# Water with a trace of NaCl: how does the temperature coefficient respond?

**Question.** Water at 298.15 K carries 1 ppb of dissolved NaCl. Its conductivity $\kappa$ has the temperature coefficient $\beta = d\ln\kappa/dT$. What happens to $\beta$ if

- (a) the salt content rises to 20 ppb,
- (b) the original water is warmed by 10 K,
- (c) the saltier water is warmed by the same amount?

And (d): what happens to the salt content I infer if the thermometer reads 0.1 K too high?

I want the sign by reasoning first, then the size.

## Premises

One ppb means $10^{-9}$ kg of salt per kg of water. I work at constant pressure, with activity coefficients and water activity equal to one. The salt is fully dissociated, neither of its ions reacts with water, and no other solute is present. Charge balance then reads

$$m_{\rm H}+m_{\rm Na}=m_{\rm OH}+m_{\rm Cl},$$

with molalities $m$. Since $m_{\rm Na}=m_{\rm Cl}$, it follows that $m_{\rm H}=m_{\rm OH}=\sqrt{K}$, where $K=m_{\rm H}m_{\rm OH}$ is the ion product in (mol/kg)².

Let $\rho$ be the mass of water per volume of solution, $\Lambda_w=\lambda_{\rm H}+\lambda_{\rm OH}$ and $\Lambda_s=\lambda_{\rm Na}+\lambda_{\rm Cl}$ the sums of molar ionic conductivities, $w$ the salt mass per mass of water, and $M$ the molar mass of NaCl. The two terms are

$$\kappa_w=\rho\sqrt{K}\,\Lambda_w,\qquad \kappa_s=\rho\,\frac{w}{M}\,\Lambda_s,\qquad \kappa=\kappa_w+\kappa_s .$$

The van 't Hoff equation gives $d\ln K/dT=\Delta H_w/(RT^2)$, where $\Delta H_w$ is the enthalpy of ionisation. The square root halves it. With $b_w=d\ln\Lambda_w/dT$, $b_s=d\ln\Lambda_s/dT$ and $\alpha=-d\ln\rho/dT$,

$$\beta_w=\frac{\Delta H_w}{2RT^2}+b_w-\alpha,\qquad \beta_s=b_s-\alpha .$$

The salt term has no enthalpy contribution because its molality is fixed.

My numbers belong to a model water with these assumed parameters. The first four entries refer to 298.15 K; $\Delta H_w$, $b_w$, $b_s$ and $\alpha$ are held constant.

| Assumed parameter | Value |
|---|---|
| $K$ | 10⁻¹⁴ (mol/kg)² |
| $\Lambda_w$ | 550 S cm²/mol |
| $\Lambda_s$ | 125 S cm²/mol |
| $\rho$ | 1000 kg/m³ |
| $\Delta H_w$ | 56 kJ/mol |
| $b_w$ | 1.50 % per K |
| $b_s$ | 2 % per K |
| $\alpha$ | 0.0260 % per K |

The formula mass of NaCl is 58.44 amu.

At 298.15 K the enthalpy term is 3.79 % per K. Adding $b_w$ and subtracting $\alpha$ gives $\beta_w$ = 5.26 % per K, against $\beta_s$ = 1.97 % per K.

## The mixture rule

Let $s=\kappa_s/\kappa$ be the salt's share of the conductivity. Differentiating the sum $\kappa_w+\kappa_s$ and dividing by $\kappa$ gives

$$\beta=(1-s)\beta_w+s\beta_s=\beta_w-sD,\qquad D=\beta_w-\beta_s=\frac{\Delta H_w}{2RT^2}+b_w-b_s .$$

The density coefficient cancels from $D$. For my starting water, $\kappa_w$ = 5.50 × 10⁻⁶ S/m and $\kappa_s$ = 2.14 × 10⁻⁷ S/m. So $s$ = 3.74 % and $\beta$ = 5.14 % per K.

## (a) More salt

**Reasoning.** Salt raises $s$ and leaves both individual coefficients alone. Since $D>0$, I expect $\beta$ to fall, while staying between $\beta_w$ and $\beta_s$.

**Calculation.** The ratio $\kappa_s/\kappa_w$ is proportional to $w$. At 20 ppb it is 0.778, which makes $s$ = 43.8 %. The change is

$$\Delta\beta=-(s_2-s_1)D,$$

or −1.32 percentage points per K. The new coefficient is 3.82 % per K.

## (b) and (c) Warmer water

**Reasoning.** My first thought is that $\beta$ must fall, because the enthalpy term goes as $1/T^2$. But warming also shifts the weights: $\kappa_w$ grows faster than $\kappa_s$, so the salt share shrinks and $\beta$ is pulled up towards $\beta_w$. I need to know which effect wins.

From $s=\kappa_s/\kappa$,

$$\frac{ds}{dT}=s(\beta_s-\beta)=-s(1-s)D .$$

With $\beta_s$ constant, $dD/dT=d\beta_w/dT=-\Delta H_w/(RT^3)$. Differentiating $\beta=\beta_w-sD$ therefore gives

$$\frac{d\beta}{dT}=(1-s)\left[sD^2-\frac{\Delta H_w}{RT^3}\right].$$

The bracket changes sign at the share

$$s_c=\frac{\Delta H_w}{RT^3D^2}.$$

Below $s_c$ the falling enthalpy term wins; above it the shift of weights wins. Here $s_c$ = 23.5 %. Through $\kappa_s/\kappa_w=s_c/(1-s_c)$ this corresponds to 7.90 ppb of NaCl. The original water lies below this content and the saltier one above it. So I predict opposite signs: $\beta$ falls in (b) and rises in (c).

**Calculation.** The slope times 10 K gives a first estimate. For the full step I integrate the coefficients of the two terms from $T_0$ to $T$:

$$\ln\frac{\kappa_w(T)}{\kappa_w(T_0)}=\frac{\Delta H_w}{2R}\left(\frac1{T_0}-\frac1T\right)+(b_w-\alpha)(T-T_0),$$

$$\ln\frac{\kappa_s(T)}{\kappa_s(T_0)}=(b_s-\alpha)(T-T_0).$$

These give the new share, and the mixture rule at the new temperature gives the new $\beta$.

| | (b) 1 ppb | (c) 20 ppb |
|---|---|---|
| $\beta$ before, % per K | 5.14 | 3.82 |
| $\beta$ after, % per K | 4.94 | 3.92 |
| change from slope, points per K | −0.206 | 0.123 |
| change from full step, points per K | −0.203 | 0.0948 |

The signs come out as predicted. The same warming lowers one coefficient and raises the other, although the intrinsic term behaves identically in both waters.

Compared with the full step, the slope estimate puts the change of sign at too low a salt content, as the plot of the change in $\beta$ against NaCl content shows for warming by 10 K from 298.15 K. The slope estimate crosses zero at 7.90 ppb, where $s=s_c$, and the full step only at a somewhat higher content. At 20 ppb both are positive, but the slope gives 0.123 points per K against 0.0948 for the full step.

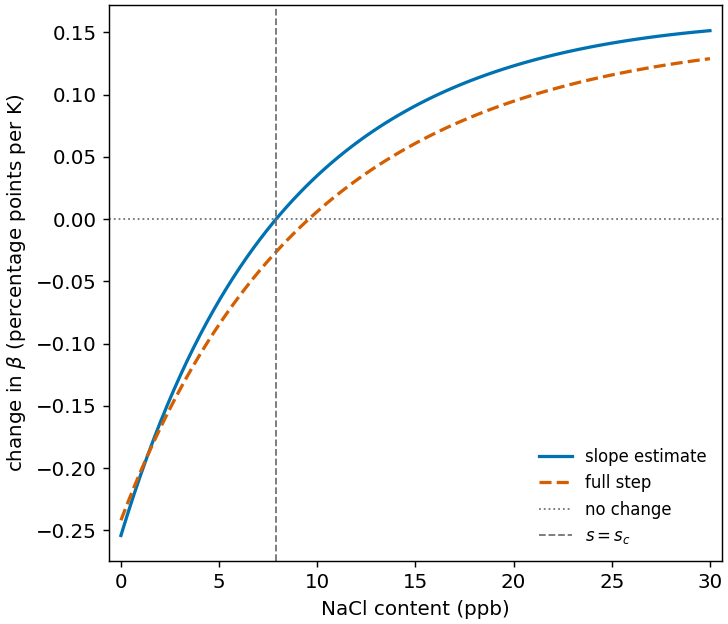

## (d) A thermometer that reads high

With separate compensation I subtract the intrinsic term at the indicated temperature $T_r$, then convert the remainder to salt with the salt's own temperature dependence:

$$w_{\rm inf}=\frac{M\,[\kappa-\kappa_w(T_r)]}{\rho(T_r)\Lambda_s(T_r)} .$$

For $T_r=T$ this returns the true $w$.

**Reasoning.** If $T_r$ is too high, I subtract too much intrinsic conductivity and divide by too large a salt conductivity per unit of $w$. Both errors lower the inferred salt content. The first is magnified when $\kappa_w$ exceeds $\kappa_s$, so the relative error should be worse in the purer water.

**Calculation.** To first order in $\delta=T_r-T$,

$$\frac{w_{\rm inf}-w}{w}=-\delta\left(\frac{\kappa_w}{\kappa_s}\beta_w+\beta_s\right).$$

At $T$ = 298.15 K and $\delta$ = 0.1 K this estimates −13.7 % for 1 ppb and −0.874 % for 20 ppb. The full expression gives −13.7 % and −0.874 %.

In absolute terms the errors are −0.137 ppb and −0.175 ppb. The intrinsic part of the first-order absolute error, $-\delta\,w(\kappa_w/\kappa_s)\beta_w$, is the same in both waters because $\kappa_s$ is proportional to $w$. The saltier water has the larger absolute error through the added term $-\delta\,w\beta_s$.